Filling an epitaxy chamber with hydrogen through an orifice

Problem

An evacuated epitaxy chamber of volume V = 0.04 m³ is isolated from its pumps. At t = 0 it is opened to a regulated hydrogen supply at absolute pressure P₀ = 100 kPa and temperature T = 300 K, through a converging orifice of effective area A = 1.0 mm². The molecular mass is 2.016 amu, so the molar mass is M = 2.016 g/mol.

Use the following model, to which all results refer:

• The gas is ideal, with an assumed constant heat capacity ratio γ = cp/cv = 1.4.
• The supply gas is at rest at constant P₀ and T.
• Flow from the supply to the throat of the orifice is quasi-steady, one-dimensional, isentropic continuum flow, and A is constant.
• The walls hold the chamber gas at the same temperature T. Its pressure P is uniform and starts from zero.
• While the jet is subsonic, the throat pressure equals P.

(a) At what pressure and time does the flow cease to be choked?
(b) When does the chamber reach P₀?
(c) When does it pass a set point of 90 kPa?
(d) What is the largest area that keeps dP/dt at or below 1.0 kPa/s, and how long does the fill then take?

Solution

1. Flow through the orifice

With R the molar gas constant, define a speed and a time:

a = √(RT/M) = √(8.314 J/(mol K) × 300 K / 0.002016 kg/mol) = 1112 m/s,

τ = V/(Aa) = 0.04 m³ / (1.00 × 10⁻⁶ m² × 1112 m/s) = 35.96 s.

Let the throat pressure be xP₀. Isentropic expansion gives the throat temperature uT, where u = x^((γ−1)/γ), and the throat density ρ = (P₀/a²) x^(1/γ). The heat capacity per unit mass is cp = γa²/(γ−1), and conservation of energy gives the throat speed v through v²/2 = cp T(1 − u). The scaled speed s = v/a therefore obeys

s² = [2γ/(γ−1)] [1 − x^((γ−1)/γ)].   (1)

The mass flow is

ṁ = ρvA = (AP₀/a) ψ, with ψ = x^(1/γ) s.   (2)

The derivative of ψ² with respect to x has the sign of 2 − (γ+1)u, so ψ is greatest at u = 2/(γ+1). Marking this point with the subscript c,

x_c = [2/(γ+1)]^(γ/(γ−1)) = 0.5283,
s_c = √[2γ/(γ+1)] = 1.080,
ψ_c = √γ [2/(γ+1)]^((γ+1)/(2(γ−1))) = 0.6847.

Here v² = γa²u, which is the square of the local sound speed. A converging passage cannot accelerate the gas beyond that speed. For P < x_c P₀ the throat thus stays at x = x_c and the flow is choked; at higher chamber pressures x = P/P₀.

2. Chamber balance

The chamber holds the mass PV/a², so dP/dt = a²ṁ/V. With r = P/P₀, equation (2) gives

dr/dt = ψ/τ.   (3)

3. Choked stage, part (a)

With ψ = ψ_c the pressure rises linearly, at the rate

dP/dt = P₀ψ_c/τ = 100 kPa × 0.6847 / 35.96 s = 1.90 kPa/s.

The stage ends at P = x_c P₀ = 52.8 kPa. In the ratio x_c/ψ_c the exponents of 2/(γ+1) subtract to 1/2, so this happens at

t₁ = τx_c/ψ_c = τ √[2/(γ(γ+1))] = 27.7 s.

4. Subsonic stage, part (b)

Now x = r. Differentiating (1) with respect to time and using (2) and (3),

s ds/dt = −r^(−1/γ) dr/dt = −s/τ.

As long as s > 0, this means ds/dt = −1/τ: the jet slows at a constant rate. It starts from s_c and stops at s = 0, where (1) gives P = P₀. The subsonic stage therefore lasts the finite time

t₂ = τs_c = [V/(Aa)] √[2γ/(γ+1)] = 38.8 s.

Since t₂ = γt₁, the whole fill takes

t_fill = (1+γ)t₁ = [V/(Aa)] √[2(γ+1)/γ] = 35.96 s × 1.852 = 66.6 s.   (4)

The supply pressure has cancelled, because both the mass flow at a given r and the mass needed to fill the chamber are proportional to P₀.

5. Set point, part (c)

During the subsonic stage s = (t_fill − t)/τ. Solving (1) for the pressure gives, for t₁ ≤ t ≤ t_fill,

P(t) = P₀ {1 − [(γ−1)/(2γ)] [(t_fill − t)/τ]²}^(γ/(γ−1)).

The set point has r = 0.900, which exceeds x_c and so lies in this stage. Equation (1) gives s = 0.4556 there, and the chamber passes it at

t = t_fill − τs = 66.59 s − 35.96 s × 0.4556 = 50.2 s.

6. Limiting the ramp, part (d)

Because ψ is greatest at x_c, the steepest rise is that of the choked stage, and it exceeds the limit. This rate is proportional to A, so the largest allowed area is

A_max = 1.0 mm² × (1.0 kPa/s) / (1.904 kPa/s) = 0.525 mm².

At that area the choked stage climbs to x_c P₀ at the limiting rate, and (4) gives

t_fill = (1+γ) × 52.83 kPa / (1.0 kPa/s) = 127 s.

The chamber pressure P is plotted against time for A = 1.0 mm² and for A_max = 0.525 mm², with V = 0.04 m³, P₀ = 100 kPa and T = 300 K in both cases. Each curve rises linearly while the flow is choked, up to x_c P₀ = 52.8 kPa, then bends over and reaches P₀ with zero slope at a finite time. The smaller orifice only stretches the curve in time, lengthening the fill from 66.6 s to 127 s.

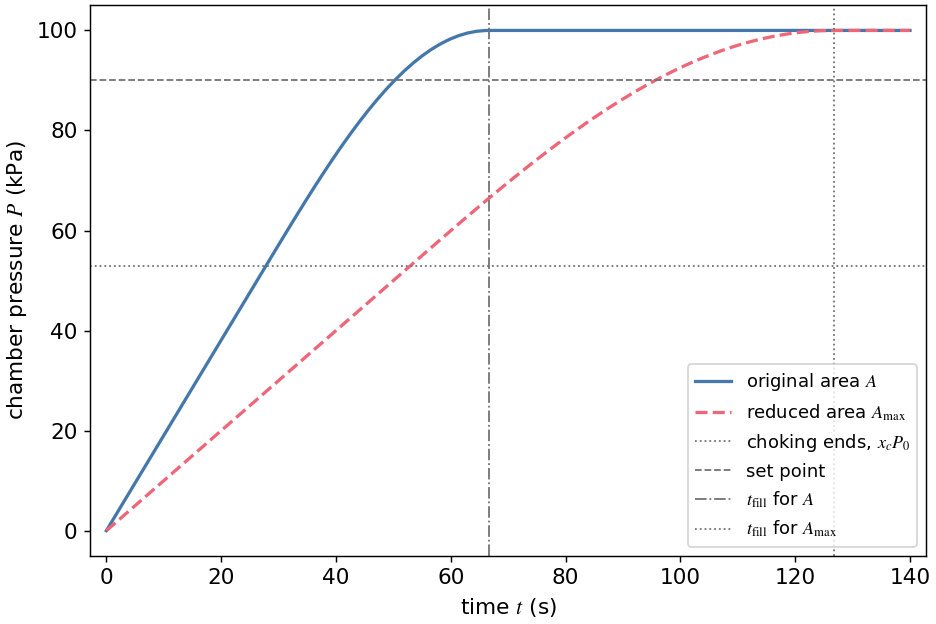

